SPECULAR DECAY WITHOUT OSCILLATIONS FOR POISSON GROWTH
Comments on a five-line argument, for Ge on Ge(001)

THE ARGUMENT

Line 1. The specular amplitude is A = C Σⱼ exp(−iφhⱼ), with φ = q_z d.
Line 2. If atoms stay where they land, the heights hⱼ are Poisson distributed with mean N.
Line 3. The mean phase factor of a column is χ = exp[N(exp(−iφ) − 1)].
Line 4. The specular intensity is I(N)/I(0) = |χ|² = exp[−2N(1 − cos φ)].
Line 5. It decays monotonically unless φ is a multiple of 2π, as exp(−4N) at φ = π, and shows no layer oscillations.

COMMENTS ON LINE 1

[1a] "φ = q_z d": the conventions.
Plane waves are written exp(ik·r), the scattering vector is q = k_out − k_in, and z points out of the crystal. An atom at r then contributes the phase factor exp(−iq·r). The spacing of adjacent atomic (001) planes is d. For specular reflection at the grazing angle ϑ, with k = 2π/λ, q_z = 2k sin ϑ. Two terraces one layer apart therefore differ in path by 2d sin ϑ and in phase by φ = 2kd sin ϑ. The out-of-phase condition φ = π is a path difference of λ/2, and φ = π/2 is one of λ/4.

[1b] "hⱼ": what a column is.
The model surface has M columns. Each column has one site in every layer, and hⱼ = 0, 1, 2, ... counts the atoms deposited on column j. An arriving atom occupies the next free site of its column, so there are no vacancies and no overhangs. The starting surface is flat, with all hⱼ = 0 and its top layer at z = 0.

A column need not be a straight vertical string. Let its site in layer n lie at the lateral position rⱼ + sₙ, where the offset sₙ is common to all columns. The lateral phase factor is exp[−iq_∥·(rⱼ + sₙ)]. In the specular beam q_∥ = 0, so this factor is 1 whatever the offsets are. Heights alone remain in the phase.

[1c] "C": why the atoms below the top do not spoil the sum.
The scattering is taken as kinematic: each electron is scattered once, and refraction is left out. Film and substrate consist of the same element, and every atom is given the same scattering amplitude f. The contribution of an atom k layers below the top of its own column is reduced by a factor aᵏ, with 0 ≤ a < 1. That atom sits at z = (h − k)d, so the whole column contributes

f Σₖ aᵏ exp[−iφ(h − k)] = f exp(−iφh) Σₖ [a exp(iφ)]ᵏ, with k = 0, 1, 2, ...

The geometric series converges because |a exp(iφ)| = a < 1. Its sum gives

column amplitude = C exp(−iφh), with C = f/[1 − a exp(iφ)].

The factor C contains neither h nor N. Its squared modulus, |C|² = |f|²/(1 − 2a cos φ + a²), multiplies I(N) and I(0) alike and cancels in their ratio. Counting the top atoms alone is the case a = 0, and it gives the same normalised intensity.

COMMENTS ON LINE 2

[2a] "atoms stay where they land": the premise in terms of rates.
The beam is uniform, and arrivals on different columns and in separate time intervals are independent. No atom hops to another column, and none desorbs. "Low temperature" enters the model as this premise.

It is convenient to use the mean deposit N, in layers, as the clock. If the arrival rate per column is F(t), then N is the time integral of F. A flux that varies in time changes the speed of this clock and leaves the formulas in N untouched. While the clock advances by dN, a given column receives one atom with probability dN, up to terms of higher order, and two or more with a probability of higher order. This holds whatever the height of the column and of its neighbours.

[2b] "Poisson distributed": the solution of the rate equations.
Let pₙ(N) be the probability that a column has height n. A column has height n after the step dN if it had that height and received nothing, or if it had height n − 1 and received one atom:

pₙ(N + dN) = (1 − dN) pₙ(N) + dN pₙ₋₁(N) + higher orders.

Hence

dpₙ/dN = pₙ₋₁ − pₙ for n ≥ 1, and dp₀/dN = −p₀.

Set pₙ = exp(−N) uₙ. The loss term cancels, leaving duₙ/dN = uₙ₋₁ and du₀/dN = 0. The flat start means u₀(0) = 1 and uₙ(0) = 0 for n ≥ 1. Thus u₀ = 1. If uₙ₋₁ = Nⁿ⁻¹/(n − 1)!, integration from 0 to N gives uₙ = Nⁿ/n!. By induction,

pₙ = exp(−N) Nⁿ/n!.

[2c] "heights", not "coverages".
The quantity pₙ is the fraction of columns whose top is at height n, which is the exposed part of layer n. The coverage θₙ is the fraction of columns with height n or more. The two are related by pₙ = θₙ − θₙ₊₁. Summing the rate equations from n upward gives

dθₙ/dN = pₙ₋₁ = θₙ₋₁ − θₙ, for n ≥ 1 and θ₀ = 1.

So layer n grows in proportion to the exposed part of the layer beneath it. Line 1 needs the exposed fractions pₙ; putting θₙ in their place would count a column of height h once for every layer it contains.

COMMENTS ON LINE 3

[3a] "the mean phase factor": the sum.
The average over the height distribution is

χ = Σₙ pₙ exp(−iφn) = exp(−N) Σₙ [N exp(−iφ)]ⁿ/n!.

The remaining sum is the exponential series, which converges for every complex argument. Therefore

χ = exp(−N) exp[N exp(−iφ)] = exp[N(exp(−iφ) − 1)].

[3b] Why a Gaussian of the same width gives another answer.
The Poisson distribution has mean N. Also Σₙ n(n − 1)pₙ = N², so the variance is N² + N − N² = N. A continuous Gaussian height distribution with the same mean and variance has |χ|² = exp(−φ²N). The Poisson exponent contains instead

2(1 − cos φ) = 4 sin²(φ/2), which is smaller than φ² for every φ ≠ 0.

Since h is an integer, adding 2π to φ changes no phase factor exp(−iφh), and the intensity must be periodic in φ. The expression exp(−φ²N) lacks this period. At φ = π/2 the Gaussian exponent is π²/8 = 1.23 times the Poisson exponent.

COMMENTS ON LINE 4

[4a] "the specular intensity is |χ|²": from one column to the whole surface.
An intensity is the squared modulus of a sum over columns, whereas χ is an average for one column. The step between them is made here with the independence of the columns. Define

S = (1/M) Σⱼ exp(−iφhⱼ), so that I(N)/I(0) = |S|²,

where all M columns are illuminated coherently. Averaging over the random arrivals, written ⟨ ⟩, gives

⟨|S|²⟩ = (1/M²) Σⱼ Σₗ ⟨exp[−iφ(hⱼ − hₗ)]⟩.

The M terms with j = l are each equal to 1. In the M(M − 1) terms with j ≠ l, independence splits the average into χ times its complex conjugate, which is |χ|². Consequently

⟨|S|²⟩ = [M + M(M − 1)|χ|²]/M² = |χ|² + (1 − |χ|²)/M.

The first term is the coherent specular intensity. The second is the diffuse intensity found in the specular direction, and it vanishes as M → ∞. Line 4 is the result in this limit.

[4b] One surface instead of an average over many.
Because ⟨S⟩ = χ, the second term in [4a] is also the mean squared deviation of S from its average:

⟨|S − χ|²⟩ = ⟨|S|²⟩ − |χ|² = (1 − |χ|²)/M.

By Chebyshev's inequality, the probability that S deviates from χ by more than any fixed amount tends to zero as M → ∞. In this sense a single large surface has the intensity |χ|².

[4c] "= exp[−2N(1 − cos φ)]": the modulus.
With exp(−iφ) = cos φ − i sin φ,

χ = exp[−N(1 − cos φ)] exp(−iN sin φ).

The second factor has modulus 1. Squaring the first gives line 4. The 2 in the exponent comes from this squaring.

[4d] The same result for a fixed number of atoms.
Suppose that exactly K = NM atoms are deposited, each on a column chosen at random with equal probability. The heights are then no longer independent, because their sum is fixed. The pair average in [4a] can still be found directly. For j ≠ l, one atom multiplies exp[−iφ(hⱼ − hₗ)] by exp(−iφ) if it lands on j, by exp(iφ) if it lands on l, and by 1 otherwise. The first two events have probability 1/M each. The mean factor per atom is

1 − 2/M + [exp(−iφ) + exp(iφ)]/M = 1 − 2(1 − cos φ)/M.

The K choices are independent, so the pair average is

[1 − 2(1 − cos φ)/M]^(NM) → exp[−2N(1 − cos φ)] as M → ∞.

The terms with j = l again contribute 1/M, which vanishes. Line 4 therefore holds both for random arrivals in time and for a fixed total deposit.

COMMENTS ON LINE 5

[5a] "monotonically": the derivative.
From line 4,

dI/dN = −2(1 − cos φ) I.

Since I > 0, the derivative is negative whenever cos φ < 1. If φ is a multiple of 2π, all terraces scatter in phase and I stays at I(0). The decay is fastest where cos φ = −1, which gives exp(−4N). At φ = π/2 it is exp(−2N).

For finite M, the average in [4a] can be written as 1/M + (1 − 1/M)|χ|². It falls monotonically too when M > 1 and cos φ < 1, towards the level 1/M.

[5b] "no layer oscillations": where the phase goes.
The amplitude χ does turn in the complex plane, by the angle −N sin φ. At φ = π/2 it turns by one radian per layer, so its real and imaginary parts change sign during growth. This rotation is common to the whole specular wave and drops out of |χ|².

[5c] Why a whole number of layers is no special moment.
At N = 1 the deposit would suffice for one complete layer. Yet p₀ = exp(−1), so a fraction 0.368 of the columns is still bare, and an equal fraction p₁ has height 1. The rest is higher. The surface does not become flat again.

The exponential form says the same for every stage of growth. Since χ(N₁ + N₂) = χ(N₁)χ(N₂), each further layer multiplies the intensity by the same factor exp[−2(1 − cos φ)]. No stage is distinguished from another.

[5d] Comparison with perfect layer growth.
Now replace the premise in [2a] by its opposite: a new layer starts when the previous one is complete. Let θ be the filled fraction of the growing layer, so that θ is N minus its integer part. Two heights are exposed, and apart from a common phase the amplitude is (1 − θ) + θ exp(−iφ). Its squared modulus is

I_layer/I(0) = (1 − θ)² + θ² + 2θ(1 − θ) cos φ = 1 − 2θ(1 − θ)(1 − cos φ).

This returns to 1 at each whole N, and for cos φ < 1 it oscillates with a period of one layer. To compare the beginnings, write g = 1 − cos φ and expand for small N:

layer growth: 1 − 2gN + 2gN²
Poisson growth: 1 − 2gN + 2g²N² − (4/3)g³N³ + ...

The initial slopes agree for every φ. They therefore do not distinguish the two modes. At φ = π/2, where g = 1, the quadratic terms agree as well, and the difference begins with (4/3)N³. At half a layer the intensities are 1/2 for layer growth and exp(−1) = 0.368 for Poisson growth. At one layer they are 1 and exp(−2) = 0.135.

The normalised specular intensity I(N)/I(0) is plotted against the mean deposit N at fixed φ = π/2, as a curve for Poisson growth and as points for perfect layer growth. The two start with the same slope, but the points return to 1 at every whole N while the curve keeps falling.

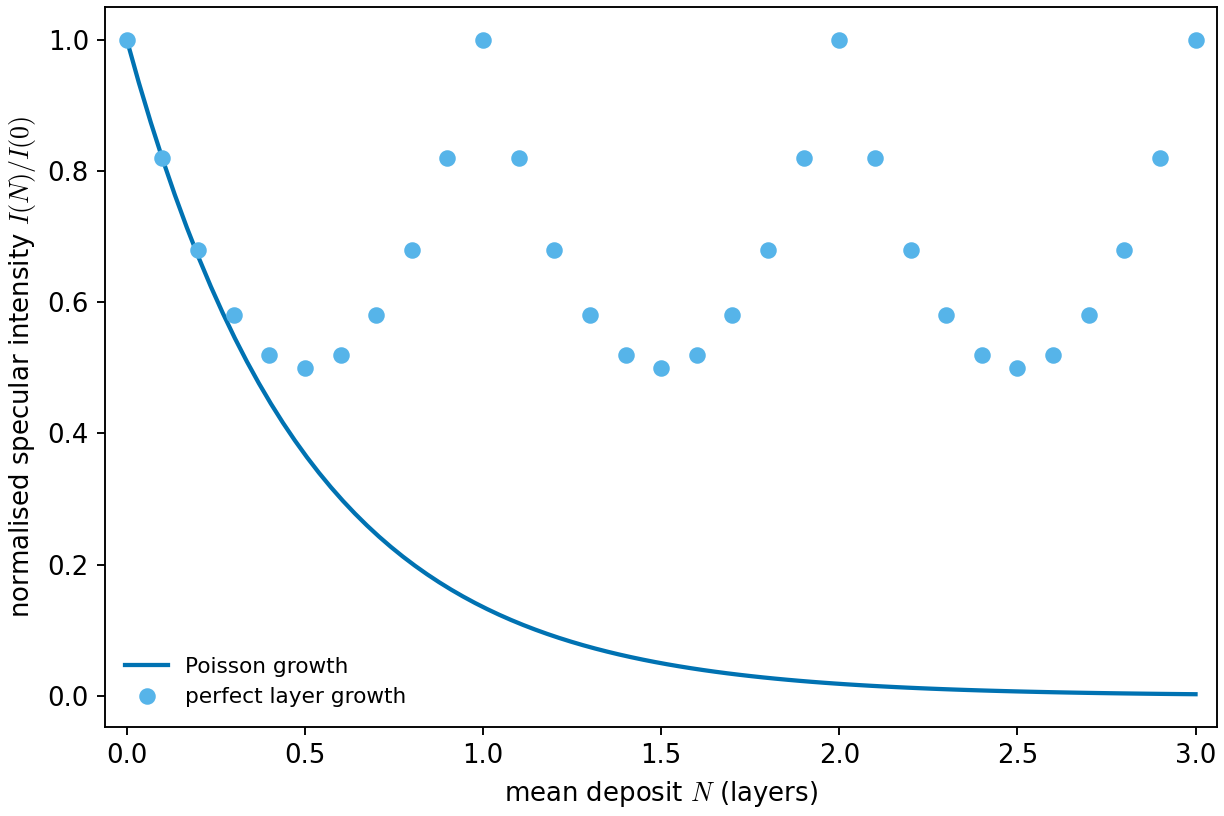

[5e] A rough start does not bring oscillations back.
Let the initial heights be arbitrary integers, and let S₀ be the value of S before deposition. The arrivals are independent of these heights, so each initial phase factor is multiplied on average by χ, and ⟨S⟩ = S₀χ. The deviations of the individual columns are independent, and as in [4b] their mean squared contribution to S is (1 − |χ|²)/M. For M → ∞ and S₀ tending to a nonzero limit, the intensity relative to its starting value is again |χ|².

NUMERICAL ILLUSTRATION: Ge ON Ge(001) AT φ = π/2

Consider the column model of Ge on Ge(001) at low temperature, with no hops between columns. The assumed arrival rate is 0.1 atoms per column and second, and deposition lasts 15 s. The mean deposit is

N = 1.50 layers.

The normalised intensity depends on N and φ alone, so no further property of Ge is needed. Line 4 gives

I(N)/I(0) = exp(−2N) = 0.0498.

The exposed fractions allow a direct check. At φ = π/2 the phase factors run through 1, −i, −1, i:

height 0: fraction 0.223, phase factor 1
height 1: fraction 0.335, phase factor −i
height 2: fraction 0.251, phase factor −1
height 3: fraction 0.126, phase factor i
height 4: fraction 0.0471, phase factor 1
height 5 and above: fraction 0.0186 in total, continuing the cycle

The complete sum has the real part exp(−N) cos N = 0.0158 and the imaginary part −exp(−N) sin N = −0.223. The sum of their squares is 0.0498, in agreement with line 4.

Perfect layer growth with the same deposit would give I_layer/I(0) = 0.500. In the Poisson model the intensity falls by a factor e every 5 s, without a recovery at any completed layer's worth of material.

For an assumed number M = 10000 of coherently illuminated columns, the diffuse term (1 − |χ|²)/M from [4a] is 9.50 × 10⁻⁵, which is less than 1/100 of the coherent term. The two terms become equal when |χ|² = 1/(M + 1), that is at N = ½ ln(M + 1) = 4.61 layers. Up to the 1.50 layers deposited here, the specular signal of the model is thus governed by the coherent decay exp(−2N).